Does the field dependence of the escape yield tell me how far apart the pair was born?

QUESTION

Light creates isolated electron–hole pairs in two insulating layers, L and H, which I treat as models of gate dielectrics. Their assumed relative permittivities are ε = 4 for L and ε = 20 for H. In each pair the two carriers start at a separation r₀, with all directions equally likely. I assume r₀ = 5 nm, and r₀ = 8 nm for comparison. The carriers then diffuse in their mutual Coulomb field until they either meet and recombine or separate for good. The temperature is 300 K and the uniform field inside the layer is F = 10⁵ V/m. I ignore traps, electrodes and other pairs, and I treat each layer as unbounded.

(a) What fraction of the pairs escapes at zero field?

(b) If I plot the escaped fraction against F, what is the initial slope divided by the intercept in each layer? I hoped to read r₀ from this ratio. Can I?

(c) Suppose that all pairs in L have one unknown r₀, and that a made-up zero-field reading gives an escaped fraction of 0.12. What is r₀, and what initial slope should I expect?

ANSWER

You can't get r₀ from slope over intercept, because r₀ cancels. The ratio gives the Coulomb length of the layer, while the intercept gives r₀. Here is the derivation, followed by your numbers.

1. The equation for the escape probability

Let the vector r point from the electron to the hole, let r be its length, and let F ≥ 0 point along +z. With e > 0, the energy of the pair is

U = −e²/(4πε₀εr) − eFz.

Divided by kT, this becomes

U/kT = −r_c/r − βz, with r_c = e²/(4πε₀εkT) and β = eF/(kT).

Here r_c is a length and β is an inverse length.

Assume that both carriers have constant, isotropic diffusion coefficients and obey the Einstein relation. Their relative position then diffuses with D, the sum of the two coefficients. In a short time τ its mean displacement is −Dτ∇(U/kT), and its mean square displacement along each axis is 2Dτ.

Let p be the probability that a pair now at the vector r finally escapes. The value of p before a short step equals the mean of p after it. Expanding that mean to first order in τ gives

∇²p − ∇(U/kT)·∇p = 0. (1)

D has dropped out. Recombination at a point requires p → 0 for r → 0, and escape means p → 1 for r → ∞.

2. Solving it with the field present

Use two dimensionless variables:

A = r_c/r, B = β(r + z)/2.

Their derivatives obey

∇²A = 0, |∇A|² = A²/r²
∇²B = β/r, |∇B|² = βB/r
∇A·∇B = −AB/r²
−∇(U/kT)·∇A = A²/r² − 2AB/r² + βA/r
−∇(U/kT)·∇B = −AB/r² + βB/r

With subscripts for partial derivatives, equation (1) times r² reads

A²(p_AA + p_A) − 2AB p_AB − 2AB p_A − AB p_B + βr [B p_BB + p_B + B p_B + A p_A] = 0. (2)

The solution is

p = 1 − ∫₀ᴬ G(t, B) dt, with G(A, B) = exp(−A − B) I₀(2√(AB)), (3)

where I₀ and I₁ are modified Bessel functions. To check it, define

H(A, B) = exp(−A − B) √(A/B) I₁(2√(AB)).

The rules I₀′ = I₁ and (x I₁)′ = x I₀ give four relations:

G_A + G = (B/A) H
G_B + G = H
H_A + H = G
B(H_B + H) + H = A G

From (3), p_A = −G. The second and third relations give G_B = −H_A. Since H vanishes at A = 0, integration gives p_B = H.

Now insert these in (2). The square bracket becomes B(H_B + H) + H − AG, which is zero by the fourth relation. The remaining terms become

−A²(G_A + G) + 2AB(H − G) + 2ABG − ABH = −ABH + 2ABH − ABH = 0.

So (3) satisfies the equation at any field strength.

The boundary conditions hold too. Because I₀(x) ≤ exp(x) and 2√(AB) ≤ A + B, G lies between 0 and 1. Hence 1 − p ≤ r_c/r, which vanishes at infinity. The integral of G over t from 0 to ∞ equals 1, so p → 0 when r → 0, where A → ∞ and B → 0. The difference between two solutions with these boundary values vanishes at both ends, so by the maximum principle it is zero everywhere. Equation (3) is therefore the escape probability.

3. Zero field and weak field

At F = 0 we have B = 0 and G = exp(−A), so a pair born at r₀ escapes with probability

P₀ = exp(−r_c/r₀). (4)

For weak field, expand p in B. Since I₁(x) → x/2 for small x, p_B at B = 0 is A exp(−A). To first order,

p = exp(−A)(1 + AB).

At the starting point, A = r_c/r₀ and B = βr₀(1 + cos θ)/2, where θ is the angle between the pair vector and the field. Their product is

AB = βr_c(1 + cos θ)/2.

This is where r₀ cancels: A contains 1/r₀ and B contains r₀. For isotropic pairs the mean of cos θ is zero, so to first order in F

P(F) = exp(−r_c/r₀) [1 + eFr_c/(2kT)]. (5)

The slope over the intercept is then

S = e r_c/(2kT) = e³/(8πε₀εk²T²). (6)

A spread of distances doesn't help either. If a fraction w_i of the pairs starts at r_i, the intercept is the sum of w_i exp(−r_c/r_i), and the slope is S times the same sum. A field-independent detection factor cancels as well.

4. Part (a): the zero-field fractions

The thermal energy is kT = 4.14 × 10⁻²¹ J. For layer L,

r_c = (1.602 × 10⁻¹⁹ C)² / [4π × 8.854 × 10⁻¹² C/(V m) × 4 × 4.14 × 10⁻²¹ J] = 13.9 nm.

The units reduce to C·V·m/J = m. For layer H the same formula gives r_c = 2.79 nm.

With r₀ = 5 nm, equation (4) gives

L: P₀ = exp(−13.9 nm / 5 nm) = 0.0617
H: P₀ = exp(−2.79 nm / 5 nm) = 0.573

With r₀ = 8 nm, the fractions are 0.175 in L and 0.706 in H.

5. Part (b): slope over intercept

From (6), with kT/e = 0.0259 V,

L: S = 13.9 nm / (2 × 0.0259 V) = 269 nm/V
H: S = 2.79 nm / (2 × 0.0259 V) = 53.9 nm/V

The initial slopes themselves, P₀S, are

L, r₀ = 5 nm: 16.6 nm/V
L, r₀ = 8 nm: 47.2 nm/V
H, r₀ = 5 nm: 30.9 nm/V
H, r₀ = 8 nm: 38.0 nm/V

Dividing each slope by its own P₀ returns the same S for both distances in a layer. Between the layers, S differs by the inverse ratio of the permittivities, a factor of 5.

Don't compare the layers by slope alone. At the shorter r₀ the slope is smaller in L than in H, while at the longer r₀ it is larger in L. The slope is proportional to r_c exp(−r_c/r₀), which rises with r_c up to r_c = r₀ and falls beyond. The two layers lie on opposite sides of that maximum for both of your distances, so neither order is guaranteed.

At your field, the relative increase SF is 2.69 % in L and 0.539 % in H. For r₀ = 5 nm, the escaped fraction becomes

L: 0.06173 × (1 + 0.0269) = 0.06339
H: 0.5729 × (1 + 0.00539) = 0.5760

Is the field weak enough for the linear formula? Equation (3) can answer that. For isotropic pairs cos θ is uniform between −1 and 1, so B is uniform between 0 and βr₀. Averaging (3) over this interval without expanding gives increases of 2.70 % in L and 0.536 % in H for r₀ = 5 nm. Each agrees with its linear value to within 1 % of the increase itself.

The relative escaped fraction P/P₀ is plotted here against F for isotropic pairs in layer L (ε = 4) at 300 K, from the full equation (3) and from the linear formula. Both starting distances give the same initial slope S, so that slope can't tell them apart. At higher fields the curves separate: the one for r₀ = 5 nm rises above the straight line, and the one for r₀ = 8 nm falls below it.

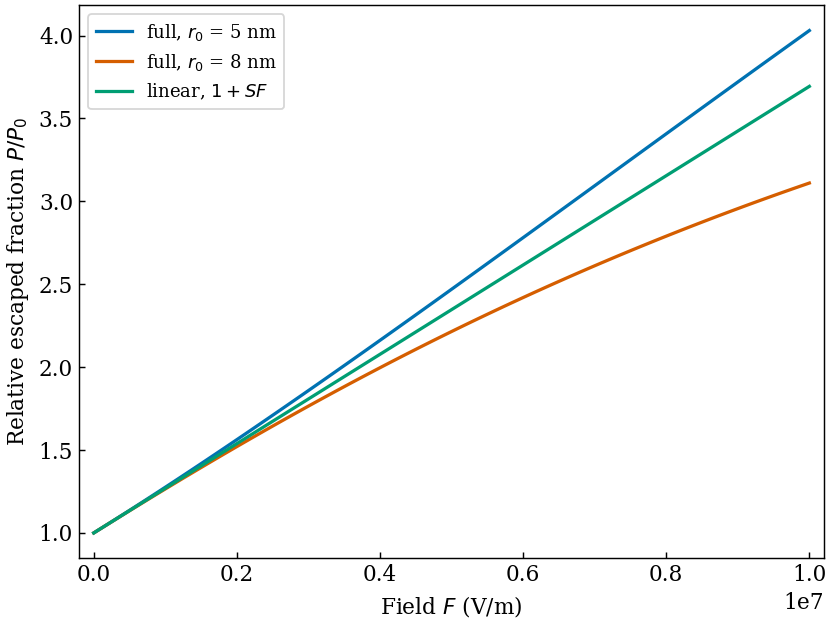

6. Part (c): getting r₀ from the intercept

Your reading is an absolute escaped fraction, so equation (4) can be inverted:

r₀ = r_c / ln(1/P₀) = 13.9 nm / ln(1/0.12) = 6.57 nm.

The expected initial slope is P₀S = 0.12 × 269 nm/V = 32.3 nm/V. You don't need r₀ for this last step: the zero-field fraction and r_c are enough.

So use the two parts of the plot for different jobs. At known temperature, slope over intercept gives r_c and hence ε. The absolute intercept, together with that r_c, gives r₀ if all pairs share one starting distance.